Lecturer: Here is the problem. Oxygen atoms of mass 16 amu enter a straight cylindrical pore of diameter d = 0.8 nm, our model of a pore in a dense organosilicate film. Gas and wall are at T = 300 K. Each wall hit removes the atom by recombination with an assumed probability g = 0.001.

(a) Find the penetration length L, over which the steady atom density falls by a factor e.
(b) At what depth is the density 0.1 of its value n₀ just inside the mouth?
(c) Find L at 400 K, first with g unchanged, then with an assumed g = 0.002.

The premises are these. The pore is much longer than L. Atoms are points that collide with the wall and not with each other. Surviving atoms leave the wall diffusely, by the cosine law, with thermal speeds. Finally, g ≪ 1, and a continuum diffusion equation holds along the pore.

Student: Points? In a pore of 0.8 nm an atom has a size.

Lecturer: So we define d as the width open to the atom's centre. Wall forces during flight are left out of the model. The answer is a continuum estimate under those premises.

Student: Then where does the diffusion coefficient come from? I don't want to take it on trust.

Lecturer: From single flights. Let θ be the angle between the flight and the pore axis. Project the flight onto the cross-section, and let φ be the angle between that projection and the inward normal. The cosine law gives the probability

(1/π) sin²θ cos φ dθ dφ, with 0 < θ < π and −π/2 < φ < π/2.

The projected chord is d cos φ. The flight length is therefore s = d cos φ / sin θ, and the axial step is Δz = d cos φ cot θ. Averaging gives

⟨s⟩ = d, ⟨Δz⟩ = 0, ⟨Δz²⟩ = (1/π) · d² · (4/3) · (π/2) = 2d²/3.

Student: And the time per flight?

Lecturer: Atoms leaving the wall have a flux-weighted Maxwell distribution, for which ⟨1/v⟩ = 1/v̄, with v̄ = √(8k_BT/(πm)). Speed and direction are independent, so the mean flight time is τ = ⟨s⟩⟨1/v⟩ = d/v̄. Successive steps are independent and have zero mean, hence

D = ⟨Δz²⟩/(2τ) = d v̄/3.

An atom hits the wall at the mean rate 1/τ and is lost with probability g per hit. For g ≪ 1 the loss rate is

k = g/τ = g v̄/d.

Student: So in steady state diffusion balances loss?

Lecturer: Yes. With z measured inward from the mouth,

D d²n/dz² = k n.

The solution that stays bounded deep in the pore is n = n₀ exp(−z/L), with

L = √(D/k) = √[(d v̄/3) · d/(g v̄)] = d/√(3g).

Now the numbers for (a):

v̄ = 630 m/s
D = (0.8 nm)(630 m/s)/3 = 1.68 × 10⁻⁷ m²/s
k = 0.001 × (630 m/s)/(0.8 nm) = 7.88 × 10⁸ s⁻¹
L = √(D/k) = 14.6 nm

The short formula gives the same: 0.8 nm/√(3 × 0.001) = 14.6 nm.

Student: That looks too shallow. An atom survives 1/g hits on average, and each flight has mean length d. That makes a path of d/g = 800 nm.

Lecturer: That is the path, folded back and forth. Steps inward and outward are equally likely, so their mean squares add. After 1/g steps the root-mean-square axial displacement in an endless pore is

√(2d²/(3g)) = √2 L = 20.7 nm.

Student: Is one step short enough for a continuum equation?

Lecturer: Compare the root-mean-square step with L: d√(2/3)/L = √(2g) = 0.0447. A small g makes this ratio small.

For (b), set exp(−z/L) = 0.1:

z = L ln(1/0.1) = 14.6 nm × 2.30 = 33.6 nm.

Student: For (c), hot atoms fly faster. Shouldn't they get deeper?

Lecturer: They also hit the wall more often. At 400 K, v̄ rises to 728 m/s, which multiplies both D and k by 1.15. The factor cancels in D/k, so with g unchanged L stays at 14.6 nm.

Student: Then a heavier atom with the same g and d would have the same L?

Lecturer: Yes, because mass enters through v̄ as well. Temperature can still act through g. With g = 0.002,

L = 0.8 nm/√(3 × 0.002) = 10.3 nm.

In this model the hotter pore is then penetrated less deeply, because each hit is more likely to remove the atom.

The density falls more steeply for the larger g, reaching 0.1 n₀ at a depth of 23.8 nm instead of 33.6 nm. The curves give n/n₀ against z at 400 K for g = 0.001 and g = 0.002, with d = 0.8 nm in both cases.

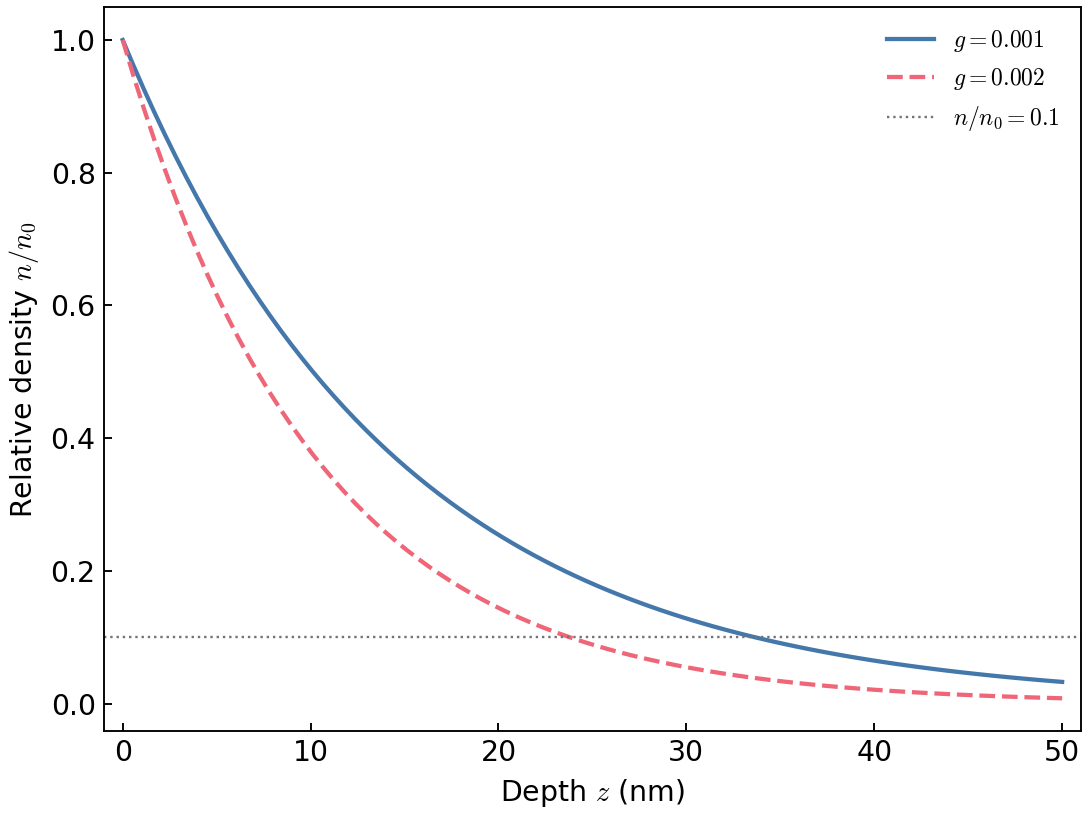

